\section*{Question}

A vicinal surface grows by step flow. Its straight steps descend in the $+x$ direction. One terrace of width $L$ runs from its ascending step at $x=0$ to its descending step at $x=L$. Atoms arrive uniformly at a rate $F$ per unit area and diffuse with coefficient $D$. They attach to a step with the kinetic coefficient $k_+$ from its lower terrace and $k_-$ from its upper terrace. The kinetic lengths are $d_+=D/k_+$ and $d_-=D/k_-$.

Premises: there is no desorption and no nucleation on the terrace, and no atom crosses a step without attaching. Both steps have the same fixed equilibrium adatom density $n_{\mathrm{eq}}$. The adatom density is stationary, and the motion of the steps is neglected in the diffusion problem.

Find the fraction $f$ of the deposited atoms that joins the ascending step, as a net flux. Evaluate it for $L=40$ nm on a model surface with an inverse barrier, with assumed kinetic lengths $d_+=60$ nm and $d_-=10$ nm.

\section*{Wrong attempt: the boundary conditions and the answer are false}

Let $u=n-n_{\mathrm{eq}}$ be the excess adatom density. The stationary balance and its general solution are
\begin{equation}
D\,u''+F=0,\qquad u(x)=A+Bx-\frac{F x^2}{2D}.
\label{eq:balance}
\end{equation}
The attempt argues that the ascending step leads to the upper terrace and therefore takes $k_-$, while the descending step leads to the lower terrace and takes $k_+$:
\begin{equation}
D\,u'(0)=k_-\,u(0),\qquad -D\,u'(L)=k_+\,u(L)
\qquad\mbox{(wrong)}.
\label{eq:wrongbc}
\end{equation}
The first condition gives $A=d_-B$. The second then reads
\begin{equation}
d_+\left(\frac{FL}{D}-B\right)=B(L+d_-)-\frac{FL^2}{2D}
\qquad\mbox{(wrong)}.
\end{equation}
Solving for $B$ and dividing the flux $D\,u'(0)=DB$ by the deposited flux $FL$ gives
\begin{equation}
f_{\mathrm{wrong}}=\frac{L/2+d_+}{L+d_++d_-}=0.727
\qquad\mbox{(wrong)}.
\label{eq:wrongf}
\end{equation}

\section*{The symptom}

Let $k_+\to0$ at fixed $L$, $D$ and $k_->0$. No atom can then attach to a step from its lower terrace. The terrace is the lower terrace of its ascending step, so that step must receive nothing from it. In this limit $d_+\to\infty$, and equation (\ref{eq:wrongf}) gives
\begin{equation}
\lim_{d_+\to\infty}f_{\mathrm{wrong}}=1 .
\end{equation}
The attempt sends every atom to the step that is closed to it.

Conservation of atoms does not expose the slip. The attempt assigns the share $(L/2+d_-)/(L+d_++d_-)$ to the descending step, and its two shares add up to 1. The symmetric case $d_+=d_-$ does not expose it either, because the interchange then changes nothing.

\section*{The faulty line}

The error is in equation (\ref{eq:wrongbc}). The subscript of $k$ names the terrace from which an atom arrives, not the terrace to which the step leads. At $x=0$ the atom stands at the foot of a step, on its lower side, and the coefficient is $k_+$. At $x=L$ it stands at the top edge of a step, on its upper side, and the coefficient is $k_-$.

\section*{Mended derivation}

Equation (\ref{eq:balance}) stands. The flux into the ascending step is $+D\,u'(0)$, since it runs towards $-x$; the flux into the descending step is $-D\,u'(L)$. The correct conditions are
\begin{equation}
D\,u'(0)=k_+\,u(0),\qquad -D\,u'(L)=k_-\,u(L).
\label{eq:rightbc}
\end{equation}
With $u'(0)=B$ and $u(0)=A$, the first condition gives $A=d_+B$. With $u'(L)=B-FL/D$, the second becomes
\begin{equation}
d_-\left(\frac{FL}{D}-B\right)=B(L+d_+)-\frac{FL^2}{2D}.
\end{equation}
Collecting the terms in $B$ yields
\begin{equation}
B=\frac{FL}{D}\,\frac{L/2+d_-}{L+d_++d_-}.
\end{equation}
The required fraction is $f=DB/(FL)$:
\begin{equation}
f=\frac{L/2+d_-}{L+d_++d_-},\qquad
1-f=\frac{L/2+d_+}{L+d_++d_-}.
\label{eq:rightf}
\end{equation}
The second expression is the share of the descending step. For $d_+\to\infty$ the fraction $f$ now tends to 0, as the closed step requires. For the model surface,
\begin{equation}
f=0.273,\qquad 1-f=0.727.
\end{equation}
The ascending step receives less than half of the atoms. This follows for every inverse barrier, $d_+>d_-$, because
\begin{equation}
f-\frac12=-\frac{d_+-d_-}{2(L+d_++d_-)}<0 .
\end{equation}

The fraction of the deposited atoms that joins the ascending step is plotted against $d_+$, from the correct and from the wrong boundary conditions, with $L=40$ nm and $d_-=10$ nm held fixed. The two curves cross at $d_+=d_-$, where the slip is invisible. As $d_+$ grows further, the correct fraction falls towards 0, while the wrong one rises towards 1.

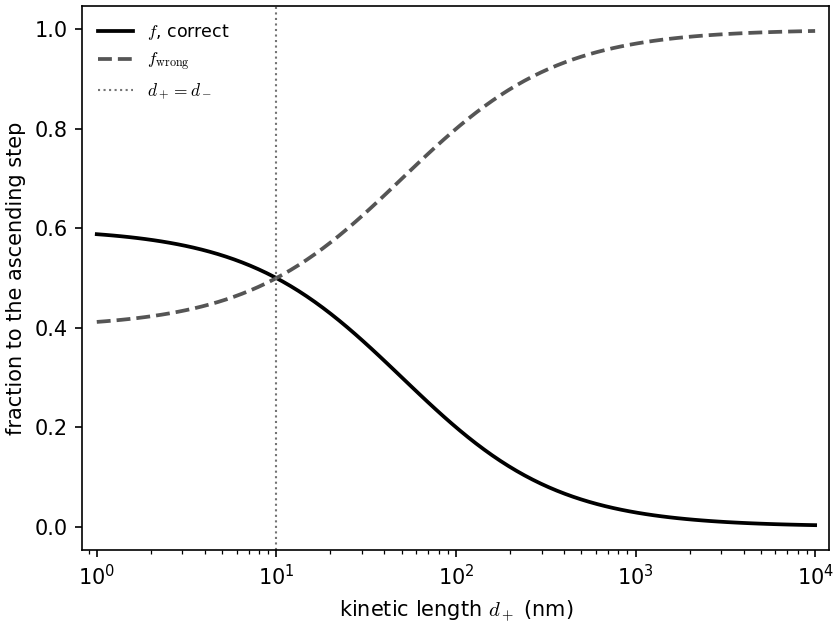

\section*{Size of the error}

Subtracting equation (\ref{eq:rightf}) from equation (\ref{eq:wrongf}) gives
\begin{equation}
f_{\mathrm{wrong}}-f=\frac{d_+-d_-}{L+d_++d_-}=0.455.
\end{equation}
The wrong fraction is too large by the factor
\begin{equation}
\frac{f_{\mathrm{wrong}}}{f}=\frac{L/2+d_+}{L/2+d_-}=2.67.
\end{equation}

The slip also reverses the predicted stability of a step train. Let $L_n$ be the width of the terrace in front of step $n$, on its lower side, and let $\Omega$ be the surface area that one atom adds to a layer. A terrace of width $\ell$ supplies its two steps in proportion to
\begin{equation}
g_+(\ell)=\frac{\ell(\ell/2+d_-)}{\ell+d_++d_-},\qquad
g_-(\ell)=\frac{\ell(\ell/2+d_+)}{\ell+d_++d_-},
\end{equation}
where $g_+$ belongs to the ascending and $g_-$ to the descending step. Step $n$ collects from both sides, so its velocity is
\begin{equation}
v_n=\Omega F\left[g_+(L_n)+g_-(L_{n-1})\right],\qquad
\frac{dL_n}{dt}=v_{n+1}-v_n .
\end{equation}
Insert $L_n=L+\varepsilon\,e^{iqn+\omega t}$ and keep the terms linear in $\varepsilon$:
\begin{equation}
\omega=\Omega F\left[g_+'(L)\,(e^{iq}-1)+g_-'(L)\,(1-e^{-iq})\right].
\end{equation}
Its real part is $\Omega F(1-\cos q)\,[g_-'(L)-g_+'(L)]$. Since $g_--g_+=\ell(d_+-d_-)/(\ell+d_++d_-)$, differentiation gives
\begin{equation}
\mathrm{Re}\,\omega=\Omega F(1-\cos q)\,
\frac{(d_+-d_-)(d_++d_-)}{(L+d_++d_-)^2}.
\label{eq:growth}
\end{equation}
For $d_+>d_-$ this is positive whenever $\cos q<1$, so differences in terrace width grow. Interchanging $d_+$ and $d_-$ reverses the sign and keeps the magnitude.

Take a deposition rate $\Omega F=0.1$ layers per second and $q=\pi$, which makes wide and narrow terraces alternate. Equation (\ref{eq:growth}) then gives
\begin{equation}
\mathrm{Re}\,\omega=0.0579\ \mathrm{s}^{-1}.
\end{equation}
In the linear regime the difference in width grows by a factor $e$ in 17.3 s. The interchanged coefficients predict that it shrinks by the same factor in the same time. The slip thus turns an unstable step train into a stable one.